## Mass effect in vacancy-mediated self-diffusion

Two isotopes of one element have the same potential energy surface, so the ratio of their diffusivities isolates the role of mass. Let tracers $a$ and $b$ move by exchange with single vacancies in a diamond-lattice host made of isotope $b$. Define

$$r=\sqrt{m_b/m_a},\qquad \delta=r-1,\qquad \mathcal E=\frac{D_a/D_b-1}{\delta}.$$

A free atom with uncorrelated jumps has a jump frequency proportional to $m^{-1/2}$, hence $\mathcal E=1$. For vacancy jumps in classical harmonic rate theory the result is

$$\lim_{m_a\to m_b}\mathcal E=f_VK,\qquad f_V=\tfrac12,$$

where $K$ is the jumping atom's share of the kinetic energy in the unstable mode at the saddle point. Since $0\le K\le1$, this limit is at most half the free-atom value.

The premises are these: tracers are dilute, vacancies are dilute and in equilibrium, host jumps all have frequency $w_0$, and the tracer's mass changes its own exchange frequency $w$ but not the host jumps around it.

### Dimensional analysis

With bond length $d$ and probability $p$ that a given neighbour site is vacant, a tracer jumps at the rate $4pw$. Its diffusivity is

$$D=\tfrac16(4pw)d^2f=\tfrac23\,d^2p\,w f,$$

with $f$ the correlation factor. In classical equilibrium the momentum integrals separate from the configuration integrals, so $p$ does not depend on mass. Thus $d$, $p$ and the Boltzmann factor of the barrier cancel in $D_a/D_b$.

For a fixed displacement pattern of the unstable mode, what remains classically is a function of three dimensionless groups: the mass ratio $r$, the share $K$, and the ratio $s=w_b/u$ of exchange to an escape rate $u$ defined below. In self-diffusion, where $s=1$ as derived below, none of these contains temperature for fixed force constants. Temperature then enters with $\hbar$, through $\theta=\hbar\Omega/k_BT$, where $\Omega$ is a vibrational frequency scale.

### The jump frequency and the share $K$

Hold the crystal's boundary fixed, so that there are no zero-frequency translations. Vineyard's harmonic rate is

$$w=\frac{1}{2\pi}\frac{\prod_i\omega_i}{\prod_j'\omega_j'}\,e^{-\Delta E/k_BT},$$

where the primed product omits the unstable mode. Let $\Phi_0$ and $\Phi_\ddagger$ be the force-constant matrices at the minimum and the saddle. The product of squared frequencies is the determinant of the force constants divided by the product of the masses of all coordinates. These masses cancel between the two states, leaving

$$w=\frac{\omega_\ddagger}{2\pi}\sqrt{\frac{\det\Phi_0}{|\det\Phi_\ddagger|}}\;e^{-\Delta E/k_BT}.$$

All mass dependence therefore sits in $\omega_\ddagger$, defined by $\Phi_\ddagger e=-\omega_\ddagger^2Me$ with $M$ the diagonal mass matrix. First-order perturbation of this eigenvalue with respect to the tracer mass $m$ gives

$$\frac{d\ln w}{d\ln m}=-\frac K2,\qquad K=\frac{m|e_t|^2}{\sum_i m_i|e_i|^2}.$$

Here $e_t$ is the tracer's part of the mode. For a small mass difference, $w_a/w_b-1=K\delta$ to first order.

### The correlation factor

After a tracer jump the vacancy lies directly behind the tracer. Let $\mathbf r_i$ be the unit vector from the tracer to a neighbouring vacancy, and let $S\mathbf r_i$ be the mean direction of the tracer's next jump. A vacancy that is lost contributes zero, because a fresh vacancy arrives from a random direction.

The vacancy either exchanges with the tracer, at rate $w$, or leaves by one of three host jumps, at total rate $3w_0$. Let $\rho\mathbf r_i$ be its mean direction on first return to a neighbour site. Then

$$S=\frac{w+3w_0\rho S}{w+3w_0}\quad\Longrightarrow\quad S=\frac{w}{w+3w_0(1-\rho)}.$$

Following a tracer jump, the vacancy's direction is opposite to that jump. The mean cosine between successive jumps is thus $-S$. The threefold axis along each jump makes the mean cosine $n$ jumps later equal to $(-S)^n$, so that

$$f=1+2\sum_{n=1}^{\infty}(-S)^n=\frac{1-S}{1+S}=\frac{u}{w+u},\qquad u=\tfrac32w_0(1-\rho).$$

To find $u$, set $w=w_0$ and let the vacancy walk freely. Let $G_0$, $G_1$, $G_2$ be the expected numbers of visits to a site when the walk starts on that site, on a nearest neighbour, or on a second neighbour. These are finite because the three-dimensional walk is transient.

Entries into the tracer site from $\mathbf r_j$ number $G(\mathbf r_i,\mathbf r_j)/4$ on average. Entries after the first have zero mean direction by symmetry. With $\sum_j\mathbf r_j=0$ this yields $S=(G_0-G_2)/4$. One step of the walk gives

$$G_0=1+G_1,\qquad G_1=\tfrac14(G_0+3G_2).$$

Hence $G_0-G_2=4/3$, $S=1/3$, $f_V=1/2$ and $u=w_0$.

For two tracers sharing the same $u$, direct substitution gives

$$\frac{D_a}{D_b}-1=f_a\left(\frac{w_a}{w_b}-1\right),\qquad f_a=\frac{u}{w_a+u}.$$

As $m_a\to m_b$, $f_a\to f_V$, and the stated limit follows. At finite mass difference the factor is the correlation factor of $a$, the isotope in the numerator.

### Weak and strong correlation

Let $s=w_b/u$ vary, as for two isotopes of a solute whose exchange frequency differs from that of the host. For a small mass difference,

$$\mathcal E=\frac{K}{1+s}\simeq
\begin{cases}K(1-s), & s\ll1,\\[2pt] (K/s)(1-1/s), & s\gg1.\end{cases}$$

When exchange is slow, its frequency controls diffusion and the mass effect is $K$. When exchange is fast, the tracer jumps back and forth until the vacancy escapes, and the mass-independent escape rate controls diffusion. The leading asymptotes $K$ and $K/s$ cross at $s=1$, which is the value for self-diffusion in the diamond lattice.

### Small and large mass differences

A finite mass difference requires $K$ along the whole path from $m_b$ to $m_a$. Take a model in which the displacement pattern of the unstable mode is fixed. The other atoms then add a constant effective mass $\mu$, and $\omega_\ddagger\propto(m+\mu)^{-1/2}$. With $K=m_b/(m_b+\mu)$ evaluated for isotope $b$,

$$q\equiv\frac{w_a}{w_b}=\left(1-K+\frac K{r^2}\right)^{-1/2},\qquad
\frac{D_a}{D_b}=\frac{2q}{1+q}.$$

**Nearly equal masses.** Expansion in $\delta$ gives

$$q=1+K\delta-\tfrac32K(1-K)\delta^2+\dots,$$

$$\mathcal E=\frac K2\left[1-\frac{3-2K}{2}\,\delta+\dots\right].$$

The correction has two sources: the second-order term of the jump-frequency ratio $q$ contributes $-\frac32(1-K)\delta$, and the stronger correlation of the lighter tracer contributes $-\frac12K\delta$. The linear correction would equal the leading term at $\delta=2/(3-2K)$.

**Very light tracer.** For $r\to\infty$ and $K<1$,

$$q\simeq\frac{1}{\sqrt{1-K}}\left[1-\frac{K}{2(1-K)r^2}\right],\qquad
\frac{D_a}{D_b}\to\frac{2}{1+\sqrt{1-K}}.$$

The moving neighbours limit the jump frequency. The two terms inside $q$ are equal at $r^2=K/(1-K)$, which means $m_a=\mu$. For $K=1$ the frequency grows without limit, but correlation still holds the diffusivity ratio to $2-2/r+\dots$.

**Very heavy tracer.** For $r\to0$,

$$\frac{D_a}{D_b}\simeq\frac{2r}{\sqrt K}\left(1-\frac r{\sqrt K}\right).$$

This regime's leading term meets the light-tracer plateau at $r=\sqrt K/(1+\sqrt{1-K})$.

**The bound at finite mass difference.** Integrating $d\ln w/d\ln m=-K/2$ with $0\le K\le1$ gives $1\le q\le r$ for a lighter tracer, without the fixed-pattern model. Therefore

$$\mathcal E=\frac{q-1}{(q+1)(r-1)}\le\frac1{1+q}.$$

For $q>1$ the right side is below one half; for $q=1$ the effect vanishes. A heavier tracer in a lighter host is different: at $K=1$, $\mathcal E=1/(1+r)$ with $r<1$, which exceeds one half. The bound of one half for either sign of the mass difference thus belongs to the limit of equal masses.

For which tracer masses can the mass effect exceed one half? The plot shows $\mathcal E$ in the fixed-pattern model against $r$, with the share held at $K=1$, $1/2$ and $1/4$. All three curves stay below one half for a lighter tracer, $r>1$, and rise above it for a sufficiently heavy one; at $K=1$ the crossing lies exactly at equal masses, and for smaller $K$ it moves to heavier tracers.

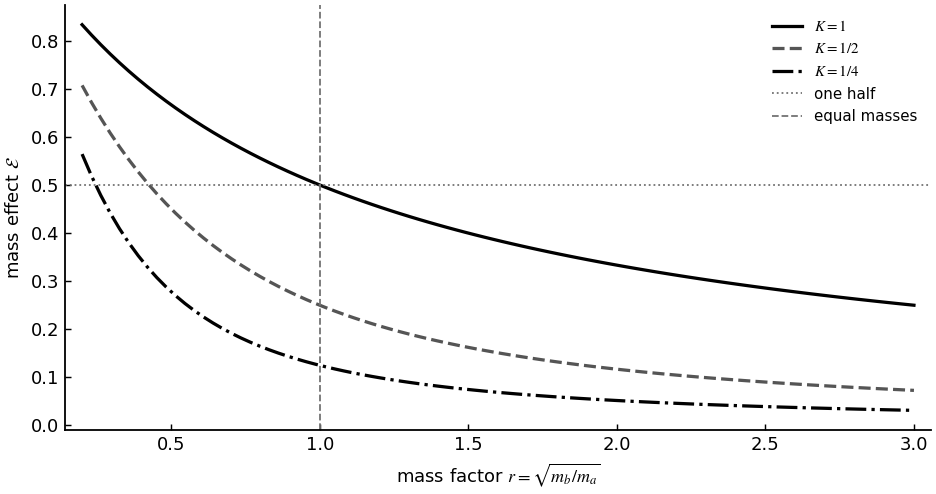

### Small and large kinetic-energy share

For $K\to0$ at fixed $r$,

$$q\simeq1+\frac K2\left(1-\frac1{r^2}\right),\qquad
\mathcal E\simeq\frac{K(r+1)}{4r^2}.$$

The effect vanishes linearly as the other atoms take over the motion. In the opposite regime, $\mu\ll m_b$, one has $K\simeq1-\mu/m_b$, and the equal-mass limit is $\mathcal E\simeq\frac12(1-\mu/m_b)$. The crossover $\mu=m_b$ lies at $K=1/2$, where $\mathcal E=1/4$.

### High and low temperature

The first quantum correction to the exchange frequency follows from harmonic partition functions and transmission through a parabolic barrier. With $x=\hbar\omega/k_BT$, each mode at the minimum multiplies the classical rate by $1+x^2/24$, each stable saddle mode by $1-x^2/24$, and the barrier by $1+x_\ddagger^2/24$, to second order.

The sum of these terms is a difference of traces of $M^{-1}\Phi$. Let $\Delta\Phi_t$ be the trace of the tracer's own block of $\Phi_0-\Phi_\ddagger$. Then

$$\ln\frac{w_a}{w_b}=\ln q+\frac{\hbar^2\Delta\Phi_t}{24(k_BT)^2}\left(\frac1{m_a}-\frac1{m_b}\right)+\dots$$

For $\Delta\Phi_t>0$ set $\Omega^2=\Delta\Phi_t/m_b$. Since $1/m_a-1/m_b\simeq2\delta/m_b$, the equal-mass limit of $(w_a/w_b-1)/\delta$ changes from $K$ to

$$\widetilde K=K+\frac{\theta^2}{12}+\dots,\qquad \theta=\frac{\hbar\Omega}{k_BT}.$$

The correction would equal $K$ at $T_*=\hbar\Omega/(k_B\sqrt{12K})$. There $\theta=\sqrt{12K}$, so for $K>1/12$ this is a scale for the end of the small-$\theta$ regime.

A single moving coordinate, for which $K=1$, shows the approach to low temperature. With $x_0$ for the well and $x_\ddagger$ for the barrier,

$$\widetilde K=\frac{x_0}{2}\coth\frac{x_0}{2}+1-\frac{x_\ddagger}{2}\cot\frac{x_\ddagger}{2}.$$

At small arguments this is $1+(x_0^2+x_\ddagger^2)/12$, in agreement with the trace formula. As $x_\ddagger\to2\pi$ from below, $\widetilde K\simeq2\pi/(2\pi-x_\ddagger)$. The parabolic-barrier theory therefore ends at $T_c=\hbar\omega_\ddagger/(2\pi k_B)$.

### Numbers for $^{70}$Ge and $^{76}$Ge

Take $^{70}$Ge as a dilute tracer in a $^{76}$Ge host at 800 °C, with masses 69.924 and 75.921 amu. The share is an assumed model parameter, $K=$ 0.6, and the displacement pattern is fixed as above. For the quantum scale, $\Omega$ is assumed equal to the transverse optical frequency of germanium, whose compiled wavenumber is 300.9 cm$^{-1}$ at 300 K (Ioffe Institute). The results are those of this model.

| Quantity | Value |
|---|---:|
| Mass factor $r$ | 1.0420 |
| Free-atom difference $100\,\delta$ | 4.20 % |
| Effective mass $\mu$ of the other atoms | 50.6 amu |
| Jump-frequency difference $100(q-1)$ | 2.46 % |
| Diffusivity difference $100(D_a/D_b-1)$ | 1.21 % |
| $\mathcal E$, equal-mass limit | 0.300 |
| $\mathcal E$, with linear correction | 0.2887 |
| $\mathcal E$, full model expression | 0.2890 |
| Light-tracer crossover, $r=\sqrt{K/(1-K)}$ | 1.22 |
| Heavy-tracer crossover, $r=\sqrt K/(1+\sqrt{1-K})$ | 0.474 |
| $\theta$ | 0.403 |
| Quantum shift $\theta^2/12$ of $K$ | 0.0136 |
| $T_*$ | 161 K |

The isotope pair lies between the two mass crossovers. The finite mass difference lowers $\mathcal E$ by a fraction 0.0378 to first order. The quantum term raises the jump-frequency share by the smaller fraction 0.0226.

If the jumping atom carried all the kinetic energy, $K=1$, the classical diffusivity difference would be 2.06 %. Exchanging the roles of the isotopes, with a $^{76}$Ge tracer in a $^{70}$Ge host, gives $\mathcal E=$ 0.5103 at $K=1$, above one half as derived.

For a single coordinate with equal well and barrier curvatures, $\omega_\ddagger=\Omega/\sqrt2$. With the same assumed $\Omega$, the parabolic-barrier limit is $T_c=$ 48.7 K, below both $T_*$ and the diffusion temperature of 1073 K.